How do I remove the secular terms from the Heisenberg equation of the quartic oscillator, and in which order do the operators go?

I am trying to solve the Heisenberg equation for H = p²/2 + q²/2 + εq⁴ with small ε. Expanding q(t) in powers of ε gives a term that grows in proportion to t. I would like to absorb it into an amplitude-dependent frequency, but the amplitude is an operator that commutes with neither q nor p, so I cannot tell where the frequency should stand in a product. How is the calculation done from the start? Does it reproduce the level spacings, and what does it give for ⟨q(t)⟩ in a coherent state? I have in mind a single Kerr mode of a silicon nitride microresonator.

Answer

The frequency becomes the operator Ω = 1 + 3εH₀, where H₀ is the harmonic Hamiltonian, and it acts half from the left and half from the right of the annihilation operator. This ordering follows from the removal of the secular term together with the canonical commutator. The level spacings, the collapse and the revival then follow from the matrix elements of the solution.

1. Premises and conventions

Measure time in units of the inverse harmonic frequency, and scale q and p so that

H = H₀ + εq⁴,   H₀ = (p² + q²)/2,   [q, p] = iħ.   (1)

In these units t is a pure number, ħ has the dimension of H, and εħ is a pure number. I work in the Heisenberg picture. The symbols q, p and H₀ without a time argument denote the operators at t = 0, and "h.c." stands for the Hermitian conjugate of the preceding terms in the same bracket. Define

a = (q + ip)/√(2ħ),   N = a†a.

Then [a, a†] = 1 and

q = √(ħ/2) (a + a†),   H₀ = ħ(N + 1/2).   (2)

The number states obey N|n⟩ = n|n⟩ and a|n⟩ = √n |n−1⟩. For any function f,

a f(N) = f(N + 1) a,   (3)

because both sides turn |n⟩ into √n f(n)|n−1⟩.

There are three premises.

(a) The oscillator is closed. It has no damping and no drive, so its evolution is unitary.

(b) The potential confines the motion, so that the levels Eₙ are discrete, and the levels and eigenstates go over into those of H₀ as ε → 0. For ε > 0 the potential in (1) is confining as it stands. For ε < 0, I take it as the beginning of a confining potential whose further terms are of order ε² or higher. Those terms do not enter a calculation to first order in ε.

(c) The expansion is a formal power series in ε, read matrix element by matrix element. The limit is ε → 0 with ħ, the quantum numbers and the product εt held fixed. For a coherent state the mean quantum number is held fixed. The symbol O(ε) refers to this limit.

2. Where the secular term comes from

The Heisenberg equation for an operator X is dX/dt = (i/ħ)[H, X]. With [q⁴, p] = 4iħq³ it gives

dq(t)/dt = p(t),   dp(t)/dt = −q(t) − 4εq(t)³,

and therefore

d²q(t)/dt² + q(t) + 4εq(t)³ = 0.   (4)

Try the plain expansion q(t) = q₀ + εq₁ + … first. The zeroth order with the right initial values is

q₀ = √(ħ/2) [a e^(−it) + a† e^(it)].

Cube it, keeping the order of the factors. Of the eight products, one goes as e^(−3it), three go as e^(−it), and the other four are their conjugates:

q₀³ = (ħ/2)^(3/2) [a³ e^(−3it) + S(a) e^(−it) + h.c.],   (5)

S(a) = a†aa + aa†a + aaa†.

The first order obeys d²q₁/dt² + q₁ = −4q₀³. The term with S drives this oscillator at its own frequency. Since

(d²/dt² + 1)(t e^(−it)) = −2i e^(−it),

the response to that term is

εq₁ ⊃ √(ħ/2) [−iħεt S(a) e^(−it) + h.c.],   (6)

where ⊃ means "contains". This is the secular term. At fixed εt it does not vanish as ε → 0, so it is of the same order as q₀, and the plain expansion does not meet the requirement of premise (c).

3. Two time variables

Introduce the slow time τ = εt and treat t and τ as independent:

q(t) = q₀(t, τ) + εq₁(t, τ) + …

The physical solution is recovered on the line τ = εt. The total derivative becomes ∂/∂t + ε ∂/∂τ, and its square is ∂²/∂t² + 2ε ∂²/∂t∂τ up to order ε². The orders ε⁰ and ε¹ of (4) are

∂²q₀/∂t² + q₀ = 0,   (7)

∂²q₁/∂t² + q₁ = −2 ∂²q₀/∂t∂τ − 4q₀³.   (8)

The extra variable gives us the freedom to impose one more condition. We require that the matrix elements of q₁ stay bounded in t at fixed τ, so that εq₁ does vanish in the limit (c).

The general Hermitian solution of (7) and the corresponding momentum p₀ = ∂q₀/∂t are

q₀ = √(ħ/2) [A(τ) e^(−it) + A†(τ) e^(it)],

p₀ = −i√(ħ/2) [A(τ) e^(−it) − A†(τ) e^(it)].   (9)

Here A(τ) is an operator still to be found, and the initial conditions give A(0) = a. No commutation relation was used in (5), so that formula holds with A in place of a. With a prime for d/dτ, the right side of (8) is

√(ħ/2) { [2iA′ − 2ħS(A)] e^(−it) − 2ħA³ e^(−3it) + h.c. }.

As in section 2, any nonzero matrix element of the coefficient of e^(−it) produces a term proportional to t. Boundedness therefore requires

iA′ = ħS(A) = ħ(A†AA + AA†A + AAA†).   (10)

The coefficient of e^(it) gives the adjoint of this equation and no new condition.

The remaining drive is off resonance. Since (∂²/∂t² + 1) e^(−3it) = −8 e^(−3it), the solution of (8) is now

q₁ = √(ħ/2) [(ħ/4) A³ e^(−3it) + B(τ) e^(−it) + h.c.].   (11)

The operator B multiplies a solution of the homogeneous equation, and its initial value is chosen so that q(t) and p(t) keep their initial values at order ε. Every term in (11) is bounded in t. Condition (10) is thus sufficient as well as necessary.

4. Solving the amplitude equation

Equation (10) is nonlinear and its factors do not commute. Two conserved quantities make it linear.

The first is the commutator. Unitary evolution preserves [q(t), p(t)] = iħ. From (9), [q₀, p₀] = iħ[A, A†], so the zeroth order of the canonical relation demands

[A(τ), A†(τ)] = 1   (12)

at each τ. Put M = A†A. Then AA† = M + 1 and AM = (M + 1)A, and the three products in S(A) become

A†AA = MA,

AA†A = (M + 1)A,

AAA† = A(M + 1) = (M + 2)A.

Their sum is

S(A) = 3(M + 1)A = (3/2) [(M + 1/2)A + A(M + 1/2)].   (13)

The second form follows from A(M + 1/2) = (M + 3/2)A.

The second conserved quantity is M itself. By (10) and (13),

A′ = −3iħ(M + 1)A,   (A†)′ = 3iħA†(M + 1),

so that

M′ = (A†)′A + A†A′ = 3iħA†(M + 1)A − 3iħA†(M + 1)A = 0.

Hence M(τ) = M(0) = N, and ħ(M + 1/2) is the fixed operator H₀. Equation (10) turns into a linear equation with constant operator coefficients:

A′ = −(3i/2)(H₀A + AH₀).   (14)

Its solution with A(0) = a is

A(τ) = exp(−3iH₀τ/2) a exp(−3iH₀τ/2).   (15)

To verify this, differentiate. The left exponential brings down −(3i/2)H₀ on the left of A, the right exponential brings it down on the right, and the sum is (14). The solution is unique, because in the number basis (14) is a separate first-order linear equation for each matrix element.

Moving the right exponential through a with (3) gives a second form:

A(τ) = exp[−3iħτ(N + 1)] a.   (16)

The prefactor is unitary and commutes with aa† = N + 1. Therefore A†A = N and AA† = N + 1. The solution does satisfy (12), and so it solves the original nonlinear equation (10).

Now put τ = εt and restore the fast factor by defining b(t) = A(εt) e^(−it). Splitting e^(−it) equally between the two exponentials of (15) gives the operator solution:

q(t) = √(ħ/2) [b(t) + b†(t)] + O(ε),

b(t) = exp(−iΩt/2) a exp(−iΩt/2),

Ω = 1 + 3εH₀.   (17)

Equivalently,

db/dt = −(i/2)(Ωb + bΩ).   (18)

This is the equation of a harmonic amplitude, with the product of frequency and amplitude replaced by its symmetrised form.

Expanding (16) to first order in τ gives a − 3iħτ(N + 1)a, which by (13) equals a − iħεt S(a). The secular term (6) is therefore the first term in the Taylor series of a phase factor, and (17) keeps that phase factor whole.

5. The level spacings

Introduce the pure number

K = 3εħ.

By (2), the operator Ω is diagonal in the number basis, with eigenvalues Ωₙ = 1 + K(n + 1/2). The operator a connects |n⟩ to |n−1⟩. In that matrix element of (17), the right exponential takes the value belonging to n and the left one the value belonging to n − 1. The element oscillates at the mean frequency

(Ωₙ₋₁ + Ωₙ)/2 = 1 + Kn,

and so, for n ≥ 1,

⟨n−1|q(t)|n⟩ = √(ħn/2) exp[−i(1 + Kn)t] + O(ε).   (19)

Let |ψₙ⟩ be the eigenstates of the full H. From q(t) = exp(iHt/ħ) q exp(−iHt/ħ) we have

⟨ψₙ₋₁|q(t)|ψₙ⟩ = ⟨ψₙ₋₁|q|ψₙ⟩ exp[−i(Eₙ − Eₙ₋₁)t/ħ].

By premises (b) and (c), |ψₙ⟩ = |n⟩ + O(ε), so this expression must agree with (19) up to O(ε). Write δ = (Eₙ − Eₙ₋₁)/ħ − 1 − Kn for the difference of the two frequencies. The ratio of the two phase factors is exp(−iδτ/ε), and it has to tend to 1 at every fixed τ. The power series of δ can then contain no term of order ε⁰ or ε¹. Thus

Eₙ − Eₙ₋₁ = ħ(1 + 3εħn) + O(ε²).   (20)

Stationary perturbation theory for a nondegenerate level gives an independent check. The first-order shift is ε⟨n|q⁴|n⟩, which is ε times the squared norm of

q²|n⟩ = (ħ/2) [√(n(n−1)) |n−2⟩ + (2n + 1)|n⟩ + √((n+1)(n+2)) |n+2⟩].

The squares of the three coefficients in the bracket add up to 6n² + 6n + 3, so

Eₙ = ħ(n + 1/2) + (3/4)εħ²(2n² + 2n + 1) + O(ε²).

The polynomial 2n² + 2n + 1 increases by 4n between n − 1 and n. The spacing is therefore ħ + 3εħ²n, in agreement with (20).

The same matrix element shows what other orderings would do. The product exp(−iΩt) a oscillates at Ωₙ₋₁ = 1 + Kn − K/2, and a exp(−iΩt) oscillates at Ωₙ = 1 + Kn + K/2. Each is wrong by a phase of magnitude |K|t/2, which stays finite in the limit (c). Their average has the right phase and a wrong amplitude:

(1/2) [exp(−iΩt) a + a exp(−iΩt)] = cos(Kt/2) b(t).

So the symmetrisation belongs in the differential equation (18), and its solution has a standing between two half-exponentials.

6. Collapse and revival of a coherent state

Take the coherent state with mean quantum number n̄,

|α⟩ = e^(−n̄/2) Σₙ (αⁿ/√(n!)) |n⟩,   a|α⟩ = α|α⟩,

where the sum runs over n = 0, 1, 2, … Choose α = √n̄ real and positive. The oscillator then starts with ⟨q⟩ = √(2ħn̄) and ⟨p⟩ = 0. The number states have the Poisson weights Pₙ = e^(−n̄) n̄ⁿ/n!, whose mean and variance both equal n̄.

The form (16) is suited to this state because a stands on the right, where it can be replaced by its eigenvalue:

⟨b(t)⟩ = √n̄ e^(−i(1+K)t) ⟨α|e^(−iKtN)|α⟩ = √n̄ e^(−i(1+K)t) Σₙ Pₙ e^(−iKnt).   (21)

The term with index n oscillates at the frequency 1 + K(n + 1) of the transition between levels n + 1 and n. The sum is an exponential series:

Σₙ Pₙ e^(−iKnt) = e^(−n̄) Σₙ (n̄ e^(−iKt))ⁿ/n! = exp[n̄(e^(−iKt) − 1)].

The real part of this exponent is −n̄(1 − cos Kt) = −2n̄ sin²(Kt/2), and its imaginary part is −n̄ sin Kt. By (17), ⟨q(t)⟩ = √(2ħ) Re⟨b(t)⟩ + O(ε), so

⟨q(t)⟩ = √(2ħn̄) G(t) cos[(1 + K)t + n̄ sin Kt] + O(ε),

G(t) = exp[−2n̄ sin²(Kt/2)].   (22)

The envelope G does not depend on the sign of ε. Three consequences follow.

Collapse. For |K|t ≪ 1 the sine can be replaced by its argument, and the envelope is the Gaussian exp(−n̄K²t²/2). Define the collapse time t_c as the first time at which G = e^(−1/2). For n̄ ≥ 1/4, equation (22) gives

t_c = (2/|K|) arcsin[1/(2√n̄)].   (23)

For large n̄ this approaches 1/(|K|√n̄), the inverse of the standard deviation of the frequencies in (21). The envelope goes on falling until t = π/|K|, where it has its minimum e^(−2n̄). Meanwhile b†b = N is constant, so the mean quantum number is unchanged at this order. The mean displacement shrinks because the terms of (21) get out of phase with one another.

Revival. The frequencies in (21) are equally spaced, since n is an integer. All the factors e^(−iKnt) return to 1 together at

t_r = 2π/|K| = 2π/(3|ε|ħ)   (24)

and at its multiples. There G = 1 and the full amplitude is restored. By (16), b(t_r) = a exp(−it_r) holds as an operator equation, so the return to the harmonic motion does not depend on the choice of initial state. At the revival the slow time has magnitude 2π/(3ħ), independent of ε, which places it within the limit (c). For large n̄ the ratio t_r/t_c approaches 2π√n̄.

Classical limit. In (22), let ħ → 0 with t and the energy W = ħn̄ fixed. Then n̄ sin Kt → 3εWt. The exponent of G is bounded in magnitude by n̄K²t²/2 = (9/2)ε²ħWt², which tends to zero. Formula (22) becomes

⟨q(t)⟩ = √(2W) cos[(1 + 3εW)t].

This is an oscillation of constant amplitude whose frequency is Ω with the number W in place of H₀. Both t_c and t_r go to infinity in this limit.

7. Numerical illustration: a Kerr mode

Model the silicon nitride microresonator as a lossless, nonmagnetic, isotropic dielectric with an instantaneous response. Keep one standing-wave mode, of angular frequency ω₀, with its field confined to the dielectric. In SI units the magnitudes of the displacement D and the electric field ℰ are taken to obey

D = ε₀(η²ℰ + χℰ³).

Here ε₀ is the vacuum permittivity, η the refractive index and χ > 0 the third-order susceptibility. Inverting to first order in χ gives

ℰ = D/(ε₀η²) − χD³/(ε₀³η⁸) + O(χ²).

The electric energy density is the integral of ℰ over D:

w = D²/(2ε₀η²) − χD⁴/(4ε₀³η⁸) + O(χ²).

For χ > 0 the unexpanded ℰ(D) is positive and increasing for D > 0. The unexpanded w therefore grows without bound, as premise (b) requires.

Write the displacement field as η√ε₀ q u(r), with a real vector mode function u normalised by ∫|u|² d³r = 1. Define the mode volume V by 1/V = ∫|u|⁴ d³r. Integrating w over the resonator gives q²/2 + εq⁴ + O(χ²), with

ε = −χ/(4ε₀η⁴V).   (25)

Let T be the time in seconds and ħ_SI the reduced Planck constant in SI units. By Ampère's law the magnetic field is proportional to dq/dT, so the magnetic energy is a constant times (dq/dT)². The constant is 1/(2ω₀²), because the mode oscillates at ω₀ when χ = 0. With the magnetic energy as the kinetic term, the momentum conjugate to q is Π = (dq/dT)/ω₀², and quantisation sets [q, Π] = iħ_SI.

Putting p = ω₀Π and t = ω₀T brings the energy into the form (1), with ħ = ħ_SI ω₀. The ħ of the derivation is thus the photon energy, n counts photons, and

K = −3χħ_SI ω₀/(4ε₀η⁴V).   (26)

Take a vacuum wavelength of 1550 nm and a coherent state with n̄ = 25. The assumed parameters of the model are η = 2, χ = 3 × 10⁻²¹ m²/V² and V = 10⁻¹⁶ m³. The results below belong to this model and are not measured properties of silicon nitride.

The mode frequency is ω₀/2π = 193 THz, and the photon energy is 0.800 eV. Equations (25) and (26) give

ε = −5.29 × 10⁴ J⁻¹,   K = −2.04 × 10⁻¹⁴.

The relative frequency shift at the mean photon number is |K|n̄ = 5.09 × 10⁻¹³. By (20), each added photon lowers the transition frequency by |K|ω₀/2π = 3.94 Hz. By (23) and (24), the collapse and revival times are

T_c = t_c/ω₀ = 8.10 ms,   T_r = t_r/ω₀ = 254 ms.

The envelope (22) takes these values:

T = T_c = 8.10 ms:   G = 0.607

T = 2T_c = 16.2 ms:   G = 0.138

T = 3T_c = 24.3 ms:   G = 0.0125

T = T_r/2 = 127 ms:   G = 1.9 × 10⁻²²

T = T_r − T_c = 246 ms:   G = 0.607

T = T_r = 254 ms:   G = 1

With the mode lossless over the whole interval, as premise (a) demands, its mean field collapses and then returns to full amplitude after 31.4 collapse times, which is 1/|K| = 4.9 × 10¹³ optical periods.

The time T runs past the first revival in the figure, which shows the envelope G of (22) for n̄ = 25 and for two weaker coherent states, with K = −2.04 × 10⁻¹⁴ and ω₀/2π = 193 THz held fixed. A larger mean photon number makes the collapse faster and the minimum e^(−2n̄) deeper. All three curves return to G = 1 at the same time T_r = 254 ms, because the revival time (24) does not depend on n̄.

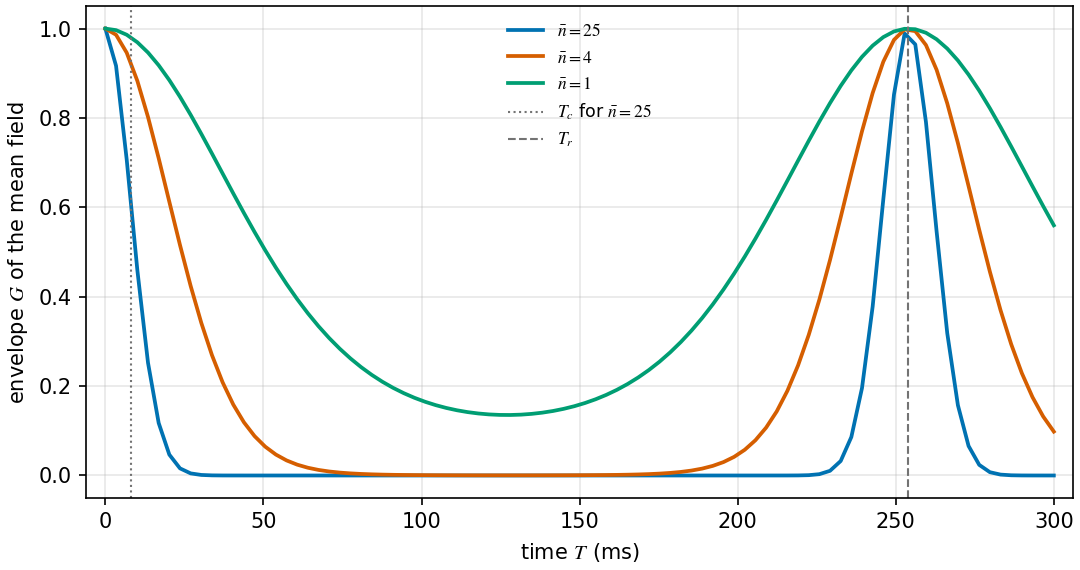

